\section*{Progressive collapse in nondemolition photon counting}

\textbf{Student.} An atom that exchanges no energy with a cavity returns one bit. How can such bits turn a field into a Fock state?

\textbf{Lecturer.} Let us fix the premises first. The mode is lossless, and we work in the frame that removes its free evolution. Independent two-level atoms cross it one at a time, each prepared in $(|g\rangle+|e\rangle)/\sqrt2$. The dispersive interaction preserves the photon number $n$ and multiplies $|e\rangle$ by $e^{in\phi_0}$, with $\phi_0>0$. The atom leaves in $|\chi_n\rangle$. A second Ramsey pulse of fixed phase $\phi_r$ and an ideal detector then project it on $|d_j\rangle$, with $j=0,1$:
\begin{equation}
|\chi_n\rangle=\frac{|g\rangle+e^{in\phi_0}|e\rangle}{\sqrt2},\qquad
|d_j\rangle=\frac{|g\rangle+(-1)^j e^{i\phi_r}|e\rangle}{\sqrt2}.
\end{equation}
With $\theta_n=n\phi_0-\phi_r$, the amplitude is $a_j(n)=\langle d_j|\chi_n\rangle=[1+(-1)^je^{i\theta_n}]/2$, so
\begin{equation}
p(j|n)=|a_j(n)|^2=\frac{1+(-1)^j\cos(n\phi_0-\phi_r)}{2}.
\label{eq:like}
\end{equation}

\textbf{Student.} Two photon numbers with the same cosine then give the same statistics.

\textbf{Lecturer.} So we need a further premise. Write $q_n=p(0|n)$, and $P_0(n)=\rho_{nn}$ for the populations of the initial density matrix. Suppose that finitely many $n$ are populated, and that their $q_n$ are all different and lie strictly between 0 and 1. We shall also use the Kullback--Leibler divergence
\begin{equation}
D(f\|q)=f\ln\frac{f}{q}+(1-f)\ln\frac{1-f}{1-q},
\label{eq:kl}
\end{equation}
with $0\ln0=0$. By Gibbs' inequality it is positive for $f\ne q$.

\subsection*{First derivation: a martingale}

\textbf{Student.} You want to apply Bayes' rule, but that rule describes ignorance, and my field may be a coherent superposition.

\textbf{Lecturer.} The rule follows from the measurement. Outcome $j$ sends $\rho$ to $M_j\rho M_j^\dagger$, normalised, where $M_j=\sum_n a_j(n)|n\rangle\langle n|$. Since $M_j$ is diagonal, coherences do not enter the populations $P_m(n)$ after $m$ atoms:
\begin{equation}
P_{m+1}(n)=\frac{P_m(n)\,p(j|n)}{w_m(j)},\qquad
w_m(j)=\sum_{n'}P_m(n')\,p(j|n').
\label{eq:bayes}
\end{equation}
Here $w_m(j)$ is the probability of the next outcome, given the record $J_m=(j_1,\dots,j_m)$. Averaging over that outcome gives
\begin{equation}
\mathrm{E}[P_{m+1}(n)\mid J_m]=P_m(n)\sum_j p(j|n)=P_m(n).
\label{eq:mart}
\end{equation}
Each population is thus a martingale bounded by 0 and 1. By the martingale convergence theorem it tends to a limit $P_\infty(n)$, with probability one and in the mean.

\textbf{Student.} A constant mean sounds like the opposite of collapse. Why should the limit be 0 or 1?

\textbf{Lecturer.} Look at the fluctuations. Put $\bar q_m=w_m(0)$. The increment $P_{m+1}(n)-P_m(n)$ equals $P_m(n)(q_n-\bar q_m)/\bar q_m$ for $j=0$ and $-P_m(n)(q_n-\bar q_m)/(1-\bar q_m)$ for $j=1$. Hence
\begin{equation}
\mathrm{E}\big[(P_{m+1}(n)-P_m(n))^2\mid J_m\big]
=\frac{P_m(n)^2\,(q_n-\bar q_m)^2}{\bar q_m(1-\bar q_m)}.
\label{eq:var}
\end{equation}
Martingale increments are uncorrelated, so their mean squares sum to $\mathrm{E}[P_\infty(n)^2]-P_0(n)^2\le1$. The right side of \eqref{eq:var} is therefore summable with probability one, and tends to zero. Its denominator is at most $1/4$, so
\begin{equation}
P_\infty(n)\,(q_n-\bar q_\infty)=0\quad\text{for every }n.
\end{equation}
Because the $q_n$ differ, at most one of them equals $\bar q_\infty$. Normalisation leaves a single survivor $k$ with $P_\infty(k)=1$. The coherences vanish too, since $|\rho_{nn'}|^2\le\rho_{nn}\rho_{n'n'}$, and the field tends to $|k\rangle$. Your constant mean now supplies the Born probability:
\begin{equation}
\Pr(\text{limit is }|k\rangle)=\mathrm{E}[P_\infty(k)]=P_0(k).
\label{eq:born}
\end{equation}

\textbf{Student.} For a rate you will want independent outcomes, yet each outcome depends on the earlier ones through $w_m$.

\textbf{Lecturer.} They are independent among the runs that end in $k$. Given $J_m$, the probability of ending there is $\mathrm{E}[P_\infty(k)\mid J_m]=P_m(k)$. Iterating \eqref{eq:bayes} gives
\begin{equation}
\Pr(J_m)\,P_m(k)=P_0(k)\prod_{i=1}^m p(j_i|k).
\end{equation}
Divide by \eqref{eq:born}: the record has conditional probability $\prod_i p(j_i|k)$. For $n\ne k$, the logarithm $L_m=\ln[P_m(n)/P_m(k)]$ is then a sum of independent, identically distributed, bounded steps, and the strong law of large numbers yields
\begin{equation}
L_m=L_0+\sum_{i=1}^m\ln\frac{p(j_i|n)}{p(j_i|k)},\qquad
\frac{L_m}{m}\longrightarrow-D(q_k\|q_n).
\label{eq:rate}
\end{equation}
A wrong photon number is suppressed as $\exp[-mD(q_k\|q_n)]$.

\textbf{Student.} I object. In those runs the mean of $p(j|n)/p(j|k)$ is $\sum_jp(j|n)=1$, so the mean of $P_m(n)/P_m(k)$ never falls.

\textbf{Lecturer.} Correct. The exponential law means the limit \eqref{eq:rate}, which holds on almost every run. The mean ratio is carried by records whose total probability tends to zero.

For the resolution, put $\delta=(n-k)\phi_0$ and insert $q_n=\cos^2[(\theta_k+\delta)/2]$ in \eqref{eq:kl}. Expanding gives
\begin{equation}
D(q_k\|q_n)=\frac{\delta^2}{2}-\frac{\cot\theta_k}{6}\,\delta^3+O(\delta^4).
\end{equation}
For $|\delta|\ll|\sin\theta_k|$, the mean of $L_m$ drops by $m\phi_0^2(n-k)^2/2$ to leading order. This is the exponent of a Gaussian in $n$ of width
\begin{equation}
\Delta n=\frac{1}{\phi_0\sqrt m}.
\label{eq:res}
\end{equation}

\subsection*{Second derivation: one entangled state and a count}

\textbf{Student.} All that relied on updating the state after every atom. Suppose nobody reads the atoms until the end.

\textbf{Lecturer.} Then we start afresh. Unitary evolution of the field and $m$ atoms produces
\begin{equation}
\rho_{\rm tot}=\sum_{n,n'}\rho_{nn'}\,|n\rangle\langle n'|\otimes\big(|\chi_n\rangle\langle\chi_{n'}|\big)^{\otimes m}.
\end{equation}
Measure all atoms at once. A string containing $r$ zeros multiplies $\rho_{nn'}$ by $A_nA_{n'}^*$, where $A_n=a_0(n)^ra_1(n)^{m-r}$. There are $\binom{m}{r}$ such strings, so tracing over the field gives the distribution of the count:
\begin{equation}
W(r)=\sum_nP_0(n)\,b_n(r),\qquad
b_n(r)=\binom{m}{r}q_n^r(1-q_n)^{m-r}.
\end{equation}
In the variable $f=r/m$, the peak $b_n$ has mean $q_n$ and variance $q_n(1-q_n)/m\le1/(4m)$. Surround each $q_n$ by a window of half-width $\epsilon$, less than half the smallest gap between them. By Chebyshev's inequality each peak has at most the fraction $1/(4m\epsilon^2)$ of its weight outside its own window. Therefore
\begin{equation}
\big|\Pr(|f-q_k|<\epsilon)-P_0(k)\big|\le\frac{1}{4m\epsilon^2},
\end{equation}
and window $k$ acquires the Born weight as $m\to\infty$.

\textbf{Student.} That describes the atoms. You have yet to show that the field collapses.

\textbf{Lecturer.} Its populations after the measurement are $P(n|r)=P_0(n)b_n(r)/W(r)$. Definition \eqref{eq:kl} gives the identity
\begin{equation}
q^r(1-q)^{m-r}=f^r(1-f)^{m-r}\,e^{-mD(f\|q)}.
\end{equation}
The factors independent of $n$ cancel, leaving
\begin{equation}
P(n|r)=\frac{P_0(n)\,e^{-mD(f\|q_n)}}{\sum_{n'}P_0(n')\,e^{-mD(f\|q_{n'})}}.
\label{eq:post}
\end{equation}
Since $\epsilon$ may be arbitrarily small, $f$ tends to $q_k$ in probability within window $k$. Then $D(f\|q_k)$ tends to zero, while every other divergence tends to $D(q_k\|q_n)>0$. Thus $P(k|r)\to1$, and the wrong numbers fall with the exponent $D(q_k\|q_n)$ per atom.

The resolution is the width of a peak divided by its displacement per photon. Treating $n$ as continuous and linearising $q_n$ about $k$,
\begin{equation}
\Delta n=\frac{\sqrt{q_k(1-q_k)/m}}{|dq_n/dn|_{n=k}}
=\frac{|\sin\theta_k|/(2\sqrt m)}{\phi_0|\sin\theta_k|/2}
=\frac{1}{\phi_0\sqrt m}.
\end{equation}

\textbf{Student.} I have finitely many atoms, and misleading records count too. Can you bound the average over all records?

\textbf{Lecturer.} Define the mean impurity of the number distribution, $U_m=\sum_rW(r)[1-\sum_nP(n|r)^2]$, which vanishes when every count leaves a Fock state. The bracket equals $2\sum_{n<n'}P(n|r)P(n'|r)$. For each pair, the inequality of arithmetic and geometric means gives $W\ge2\sqrt{P_0(n)b_nP_0(n')b_{n'}}$. Summing over $r$ with the binomial theorem,
\begin{equation}
U_m\le\sum_{n<n'}\sqrt{P_0(n)P_0(n')}\;B_{nn'}^{\,m},\qquad
B_{nn'}=\sqrt{q_nq_{n'}}+\sqrt{(1-q_n)(1-q_{n'})}.
\label{eq:bound}
\end{equation}
The Cauchy--Schwarz inequality makes $B_{nn'}<1$ for distinct $q_n$, so the average also falls at least exponentially.

\subsection*{Parity detection of a thermal photon}

\textbf{Student.} Take $\phi_0=\pi$ and a thermal field, $P_0(n)=(1-x)x^n$ with $x=\exp(-h\nu/k_BT)$, at mode frequency $\nu$ and temperature $T$. Infinitely many numbers are populated, and $n$ and $n+2$ look alike. Your premises fail.

\textbf{Lecturer.} They hold for the two parity classes. With $c=\cos\phi_r$ and $0<c<1$, equation \eqref{eq:like} gives $q_n=[1+(-1)^nc]/2$. Populations within a class are multiplied by the same factor and keep their ratios, so both derivations apply to the class totals. The field collapses onto a parity. Summing the geometric series gives
\begin{equation}
P_0(\mathrm{odd})=\frac{x}{1+x},\qquad
P(n=1\mid\mathrm{odd})=1-x^2.
\end{equation}
The odd limit is therefore a mixture, which approaches the one-photon state as $x\to0$. After $r$ zeros among $m$ atoms,
\begin{equation}
\frac{P_m(\mathrm{odd})}{P_m(\mathrm{even})}=x\left(\frac{1-c}{1+c}\right)^{2r-m},\qquad
D=c\ln\frac{1+c}{1-c},\qquad B=\sqrt{1-c^2}.
\end{equation}
At the mean count of an odd field, $r=m(1-c)/2$, these odds equal $xe^{mD}$.

\textbf{Student.} But at $\phi_r=0$ nothing is progressive.

\textbf{Lecturer.} There $q_{\rm even}=1$ and $q_{\rm odd}=0$, and \eqref{eq:bayes} fixes the parity with the first atom. At $\phi_r=\pi/2$ the two probabilities coincide and the populations never change. In between, choose $\phi_r=\pi/3$ and a model mode with an assumed frequency of 50 GHz, at a temperature of 0.8 K. Then $x$ is 0.0498, the odd limit occurs with probability 0.0474, and it contains a single photon with probability 0.9975.

The exponent $D$ is 0.549 per atom. For records with $r=m/4$, the odd weight climbs to 0.310, 0.801 and 0.973 after 4, 8 and 12 atoms. Averaged over all records, the parity impurity $U_{12}$ is 0.0161, below the value 0.0378 of the bound \eqref{eq:bound}.

The odds $xe^{mD}$ at the mean count of an odd field give the odd weight $P_m(\mathrm{odd})=xe^{mD}/(1+xe^{mD})$, plotted here for four Ramsey phases at 50 GHz and 0.8 K, with $m$ treated as continuous and the three values for $r=m/4$ marked. Every curve starts at the thermal value 0.0474, and for $D>0$ it passes $1/2$ at $m=\ln(1/x)/D$, which is 5.5 for $\phi_r=\pi/3$. The collapse takes more atoms as $\phi_r$ approaches $\pi/2$, where the weight no longer moves.

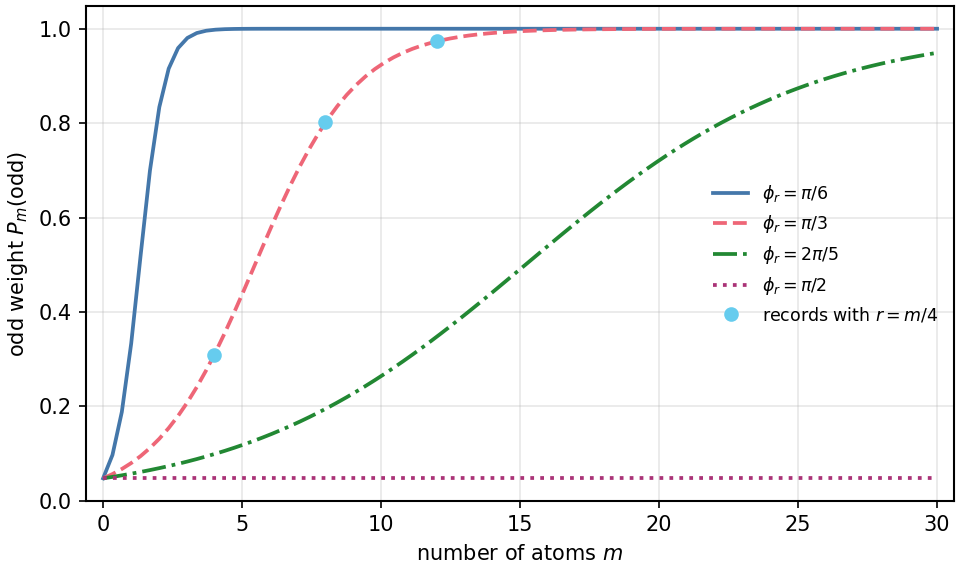

\subsection*{What each route assumes}

\textbf{Student.} Then which premises are shared, and which belong to one route?

\textbf{Lecturer.} Both use a lossless mode, a number-preserving interaction, independent atoms, ideal detection and finitely many classes with distinct $q_n$ strictly between 0 and 1. The limit is a Fock state when the selected class contains one populated number. Both take the Born rule for the atoms as a premise and deduce it for the photon number. The resolution \eqref{eq:res} further requires $|n-k|\phi_0\ll|\sin\theta_k|$, which excludes $\phi_0=\pi$.

The first route assumes a state update after each atom, and uses the martingale convergence theorem and the strong law. It gives convergence along almost every infinite record. Its step \eqref{eq:mart} rests on $\sum_jp(j|n)=1$, so it remains valid if $\phi_r$ is chosen from earlier outcomes. The rate \eqref{eq:rate} used a fixed phase.

The second route assumes that the atoms keep their states until one joint measurement, and that all are read with the same phase, so that the count $r$ determines the final state. It gives convergence in probability and bounds at finite $m$.

\textbf{Student.} Could the time of reading make the two predictions differ?

\textbf{Lecturer.} No. A projector on an atom that has left the cavity commutes with the interactions of all later atoms. Both procedures therefore give the same probability for every record, and $m$ applications of \eqref{eq:bayes} give the populations \eqref{eq:post}.